# Two-step oxidant insertion and CO release at the SiC interface: limits and scaling

Dear colleague,

The steady CO-release rate of the two-step interface model has three limiting forms. Each belongs to one term of a single denominator, and the share of that term says how much of its limit is present. Below I derive the rate, its limits with their leading corrections and the crossovers. Then I insert two computed barriers at 1200 °C.

## The model and its steady rate

Let $N_s$ be the number of equivalent, independent interface sites per area, each free or holding one oxidant molecule. $C$ is the oxidant number concentration in the oxide right at the interface, held constant. A free site binds oxidant at the rate $k_1C$. An occupied site releases the oxidant unchanged at the rate $k_-$, or completes a conversion that releases one CO molecule at the rate $k_2$. The conversion is irreversible and leaves a free site, so that $N_s$ stays constant.

With O$_2$ as the oxidant, the overall reaction is SiC + 3/2 O$_2$ → SiO$_2$ + CO. The counted cycle takes up one O$_2$ per CO. I assume that the remaining half molecule is taken up in fast steps that occupy no counted site.

The occupied fraction $\theta$ obeys
$$\frac{d\theta}{dt}=k_1C(1-\theta)-(k_-+k_2)\theta .$$
Setting the left side to zero gives
$$\theta=\frac{k_1C}{D},\qquad D=k_1C+k_-+k_2 ,$$
and the CO-release rate per area is
$$r=N_sk_2\theta=\frac{N_sk_1k_2C}{k_1C+k_-+k_2}.$$

From initially free sites, the balance has the solution $\theta(t)=\theta\,(1-e^{-Dt})$. The steady rate therefore applies at times long compared with $1/D$.

The local order in $C$ follows by differentiation:
$$n=\frac{\partial\ln r}{\partial\ln C}=1-\frac{k_1C}{D}=1-\theta .$$
The order is the free-site fraction. A measured order of 3/4 means, within this model, that one site in four is occupied.

## What dimensions fix

Count length and time as the dimensions. Then $r$ has dimension length$^{-2}$ time$^{-1}$, $N_s$ length$^{-2}$, $C$ length$^{-3}$, $k_1$ length$^3$ time$^{-1}$, and $k_-$ and $k_2$ time$^{-1}$. Six quantities and two independent dimensions leave four dimensionless groups, for instance
$$\frac{r}{N_sk_2},\qquad \frac{k_1C}{k_2},\qquad \frac{k_-}{k_2},\qquad \frac{N_s^3}{C^2}.$$
The sites are independent, so $N_s$ enters as a prefactor. The quantities $k_1$ and $C$ enter as a product. The fourth group therefore drops out.

The remaining two arguments merge into one if concentration is measured in units of
$$C^*=\frac{k_-+k_2}{k_1},\qquad c=\frac{C}{C^*}.$$
Then
$$\frac{r}{N_sk_2}=\frac{c}{1+c},\qquad n=\frac{1}{1+c}.$$
Rate curves with different rate constants collapse onto one curve when $r$ is divided by $N_sk_2$ and $C$ by $C^*$. Solving for $c=(1-n)/n$ gives the width of the transition: the order falls from 3/4 at $c=1/3$ to 1/4 at $c=3$, a ninefold rise in concentration.

A second scaling concerns time. Multiplying $k_1$, $k_-$ and $k_2$ by a common factor multiplies $r$ by the same factor. Differentiating with respect to that factor gives
$$\frac{\partial\ln r}{\partial\ln k_1}+\frac{\partial\ln r}{\partial\ln k_-}+\frac{\partial\ln r}{\partial\ln k_2}=1 .$$
The three terms are $1-\theta$, $-k_-/D$ and $1-k_2/D$. Faster release lowers the rate, and the other two sensitivities together exceed one by the same amount.

## Small and large values of each parameter

Each crossover below is the point where the small-value and large-value leading forms intersect. Write $q$ for the parameter, $q^*$ for its crossover, and $x$ for $q/q^*$ on the small side or $q^*/q$ on the large side. On either side, the rate is the leading form times $1/(1+x)$, which expands to $1-x+\dots$

**Concentration $C$.** The crossover is $C^*$.
$$r\simeq \frac{N_sk_1k_2C}{k_-+k_2}\left(1-\frac{C}{C^*}\right)\ \text{(small)},\qquad r\simeq N_sk_2\left(1-\frac{C^*}{C}\right)\ \text{(large)}.$$
At small $C$ the rate is the binding rate times the probability $k_2/(k_-+k_2)$ that a bound oxidant converts before it is released. At large $C$ the sites are full and conversion sets the rate.

**Binding constant $k_1$.** Since $k_1$ and $C$ enter as a product, the same two forms hold, with the crossover at $k_1^*=(k_-+k_2)/C$.

**Conversion constant $k_2$.** The crossover is $k_2^*=k_1C+k_-$.
$$r\simeq N_sk_2\frac{k_1C}{k_1C+k_-}\left(1-\frac{k_2}{k_2^*}\right)\ \text{(small)},\qquad r\simeq N_sk_1C\left(1-\frac{k_2^*}{k_2}\right)\ \text{(large)}.$$
For small $k_2$ the occupation is that of the binding equilibrium, and conversion drains it slowly. For large $k_2$ each bound oxidant converts, and binding sets the rate.

**Release constant $k_-$.** The crossover is $k_-^*=k_1C+k_2$.
$$r\simeq \frac{N_sk_1k_2C}{k_1C+k_2}\left(1-\frac{k_-}{k_-^*}\right)\ \text{(small)},\qquad r\simeq\frac{N_sk_1k_2C}{k_-}\left(1-\frac{k_-^*}{k_-}\right)\ \text{(large)}.$$

**Site density $N_s$.** The rate is proportional to $N_s$ at every value, so there is no crossover.

The error of these forms can be stated in closed form. The leading form divided by the full rate is $1+x$, so it is too large by the fraction $x$. The two-term form divided by the full rate is $(1-x)(1+x)=1-x^2$, so it is too small by the fraction $x^2$. For an error of at most 1/100, the leading form needs $x\le 1/100$, while the two-term form needs $x\le 1/10$. At the crossover itself $x=1$, and the rate is half of either leading form.

## One map for all regimes

The three terms of $D$ organise these limits. Define the shares
$$w_C=\frac{k_1C}{D},\qquad w_-=\frac{k_-}{D},\qquad w_2=\frac{k_2}{D},\qquad w_C+w_-+w_2=1 .$$
Let the rate constants follow Arrhenius laws with activation energies $E_1$, $E_-$ and $E_2$ and temperature-independent prefactors. When one share approaches one, the rate takes the form in its row:

| Dominant term | Rate | Order in $C$ | Apparent energy at fixed $C$ |
|---|---|---|---|
| $k_1C$ | $N_sk_2$ | 0 | $E_2$ |
| $k_-$ | $N_sk_1k_2C/k_-$ | 1 | $E_1+E_2-E_-$ |
| $k_2$ | $N_sk_1C$ | 1 | $E_1$ |

The apparent energy is defined as $E_{app}=-\partial\ln r/\partial(1/k_BT)$ at fixed $C$ and $N_s$. Differentiating the full rate gives
$$E_{app}=E_1+E_2-(w_CE_1+w_-E_-+w_2E_2).$$
Because the shares add up to one, this equals
$$E_{app}=w_CE_2+w_-(E_1+E_2-E_-)+w_2E_1 .$$
It is the average of the last column, weighted with the shares. The order is the same average of the third column, $w_-+w_2=1-\theta$.

If your runs hold the gas pressure fixed and $C$ then varies with temperature, the chain rule adds $nE_C$ to the apparent energy, where $E_C=-d\ln C/d(1/k_BT)$.

## Inserting the barriers

I now insert two computed barriers as assumed parameters of the model: $E_1=$ 1.5 eV for insertion and $E_2=$ 2.5 eV for the CO-releasing conversion. Two barriers do not determine the rate. The following parameters are assumed as well:

- an energy gain on insertion $E_b=$ 0.8 eV, so that release has the barrier $E_-=E_1+E_b=$ 2.30 eV;
- a common attempt frequency $\nu=$ 10¹³ s$^{-1}$;
- a capture volume per site $v=$ 0.02 nm$^3$;
- an interface concentration $C=$ 5 × 10¹⁶ cm$^{-3}$;
- a site density $N_s=$ 10¹³ cm$^{-2}$.

The rate constants are
$$k_1=v\nu e^{-E_1/k_BT},\qquad k_-=\nu e^{-(E_1+E_b)/k_BT},\qquad k_2=\nu e^{-E_2/k_BT}.$$

At 1473.15 K the three terms of the denominator are $k_1C=$ 73.9 s$^{-1}$, $k_-=$ 1.35 × 10⁵ s$^{-1}$ and $k_2=$ 2.80 × 10⁴ s$^{-1}$. Their shares are 4.52 × 10⁻⁴, 0.828 and 0.171. The model is in the release-dominated row of the map, with these results:

- occupied fraction $\theta=$ 4.52 × 10⁻⁴ and local order $n=$ 0.99955;
- CO-release rate $r=$ 1.27 × 10¹⁴ cm$^{-2}$ s$^{-1}$;
- relaxation time $1/D=$ 6.12 × 10⁻⁶ s;
- apparent energy $E_{app}=$ 1.67 eV.

The larger barrier belongs to conversion, yet the sites are nearly empty. The reason lies in the ratio
$$\frac{k_1C}{k_2}=vC\,e^{(E_2-E_1)/k_BT}.$$
The barrier difference contributes a factor of 2640, but the dilution $vC$ contributes 1.00 × 10⁻⁶. The product is 0.00264. A comparison of barriers alone would have put binding ahead of conversion and predicted full sites.

The distance to each crossover, with the other parameters held fixed, is:

| Parameter | Value | Crossover | Value / crossover |
|---|---|---|---|
| $C$ (cm$^{-3}$) | 5 × 10¹⁶ | 1.11 × 10²⁰ | 4.52 × 10⁻⁴ |
| $k_1$ (cm$^3$ s$^{-1}$) | 1.48 × 10⁻¹⁵ | 3.27 × 10⁻¹² | 4.52 × 10⁻⁴ |
| $k_2$ (s$^{-1}$) | 2.80 × 10⁴ | 1.35 × 10⁵ | 0.207 |
| $k_-$ (s$^{-1}$) | 1.35 × 10⁵ | 2.81 × 10⁴ | 4.82 |

For the release-dominated form, $x=(k_1C+k_2)/k_-=$ 0.207. The leading form $N_sk_1k_2C/k_-$ is thus too large by this fraction, and the two-term form is too small by the fraction 0.0430.

## Which barrier matters

The apparent energy does not tell how strongly each barrier acts on the rate. For that, change one barrier at fixed temperature and fixed $E_b$. A change of $E_1$ moves $k_1$ and $k_-$ together, because both cross the same barrier top. Adding their sensitivities gives
$$-k_BT\frac{\partial\ln r}{\partial E_1}=(1-w_C)-w_-=w_2,\qquad -k_BT\frac{\partial\ln r}{\partial E_2}=1-w_2 .$$
With the present numbers, the insertion barrier has the weight 0.171 and the conversion barrier 0.829. The conversion barrier therefore has the stronger leverage, even though the apparent energy of 1.67 eV lies closer to the insertion barrier. In the release-dominated limit the apparent energy is $E_2-E_b$: the energy gained on binding is subtracted from the conversion barrier.

The assumed $E_b$ decides between the two rows of first order. The condition $k_-=k_1C+k_2$ gives its crossover,
$$E_b^*=E_2-E_1-k_BT\ln\left(1+\frac{k_1C}{k_2}\right),$$
and the rate becomes
$$r=\frac{N_sk_1k_2C}{k_1C+k_2}\;\frac{1}{1+e^{(E_b^*-E_b)/k_BT}} .$$
For $E_b$ well below $E_b^*$, measured in units of $k_BT$, the rate grows as $e^{E_b/k_BT}$. Well above, it levels off. Here $E_b^*=$ 1.00 eV and $k_BT=$ 0.127 eV. Raising the assumed gain to 1.2 eV would multiply the rate by 4.82 and lower the apparent energy to 1.47 eV.

## The crossover in temperature

Hold $C$ fixed and vary the temperature. The sites are half full when $k_1C=k_-+k_2$, or
$$vC=e^{-E_b/k_BT}+e^{-(E_2-E_1)/k_BT}.$$
Both energies on the right are positive here, so the right side rises steadily with temperature from 0 towards 2. For $vC<2$ there is one crossover temperature $T_x$. Below it the sites are more than half full; above it they are less than half full.

Let $\Lambda=\ln[1/(vC)]$ and $\Delta=E_2-E_1-E_b$. With $\Delta>0$, the release term is the larger one on the right. Keeping it alone gives $k_BT_x\simeq E_b/\Lambda$. Inserting this value into the smaller term gives the leading correction,
$$k_BT_x\simeq\frac{E_b}{\Lambda+\ln\left(1+e^{-\Delta\Lambda/E_b}\right)} .$$
The first estimate is 672.0 K, the corrected one 670.5 K, and the root of the full condition 670.5 K.

In the low-temperature limit the apparent energy tends to $E_2$, since $w_C$ tends to one. At 1200 °C it has dropped to 1.67 eV. An Arrhenius plot of the model at fixed $C$ is therefore steeper on the cold side.

Which term of the denominator dominates at which temperature? The plot shows the three shares against temperature, with $C=$ 5 × 10¹⁶ cm$^{-3}$, $v=$ 0.02 nm$^3$, $E_1=$ 1.5 eV, $E_2=$ 2.5 eV and $E_b=$ 0.8 eV held fixed. The binding share $w_C$ dominates on the cold side and falls through one half at $T_x$, where release takes over, while the conversion share $w_2$ grows slowly and stays below $w_-$ up to 1200 °C.

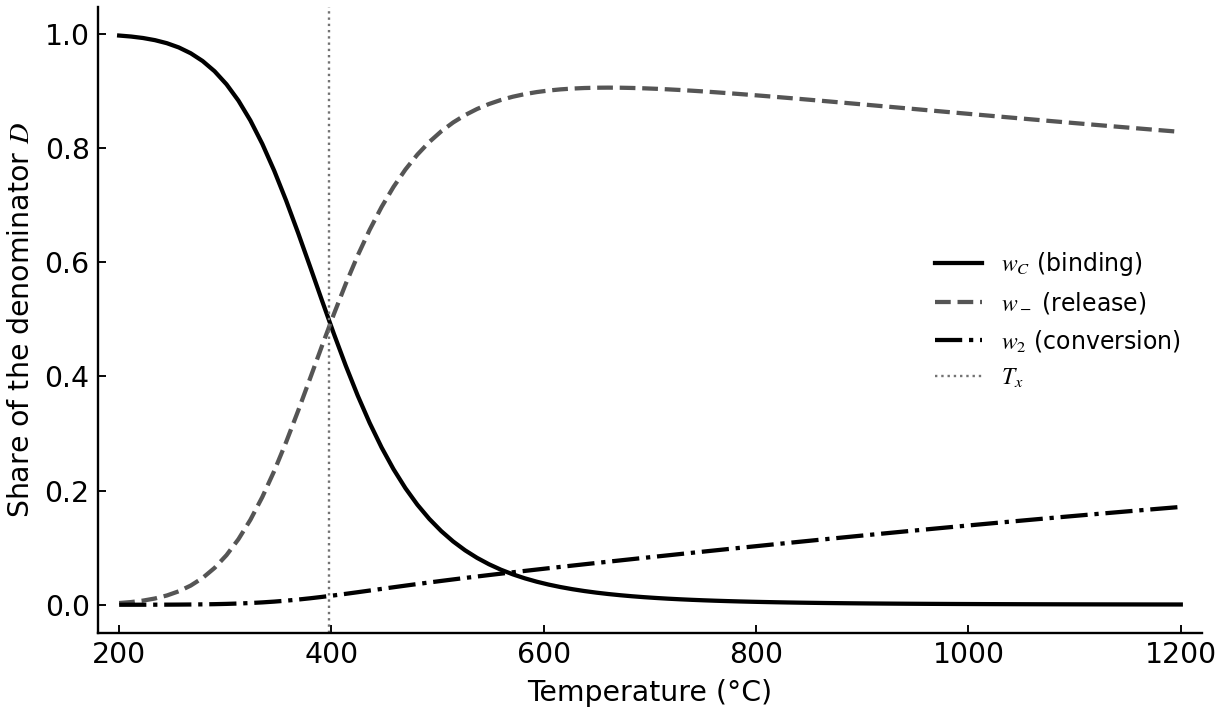

## What your rates can determine

Inverting the rate gives a straight line in $1/C$:
$$\frac1r=\frac{1}{N_sk_2}+\frac{k_-+k_2}{N_sk_1k_2}\,\frac1C .$$
Steady rates at one temperature yield two combinations, the intercept and the slope. They cannot separate the four quantities $N_s$, $k_1$, $k_-$ and $k_2$. The ratio of slope to intercept is $C^*$.

The intercept makes up the fraction $r/(N_sk_2)=\theta$ of $1/r$. With the present parameters that fraction is 4.52 × 10⁻⁴, so a relative error of this size in $1/r$ is as large as the intercept itself.

A pair of runs at $C$ and $2C$ gives the same information. If the rate rises by the factor $\rho$, then
$$\rho=\frac{2(1+c)}{1+2c},\qquad c=\frac{2-\rho}{2(\rho-1)} .$$
For the present parameters $\rho$ falls short of 2 by 9.0 × 10⁻⁴. To reach half occupation at 1200 °C, the model needs the interface concentration $C^*=$ 1.11 × 10²⁰ cm$^{-3}$, which is 2210 times the assumed one. There the order would be 1/2, and doubling $C$ would raise the rate by the factor 4/3.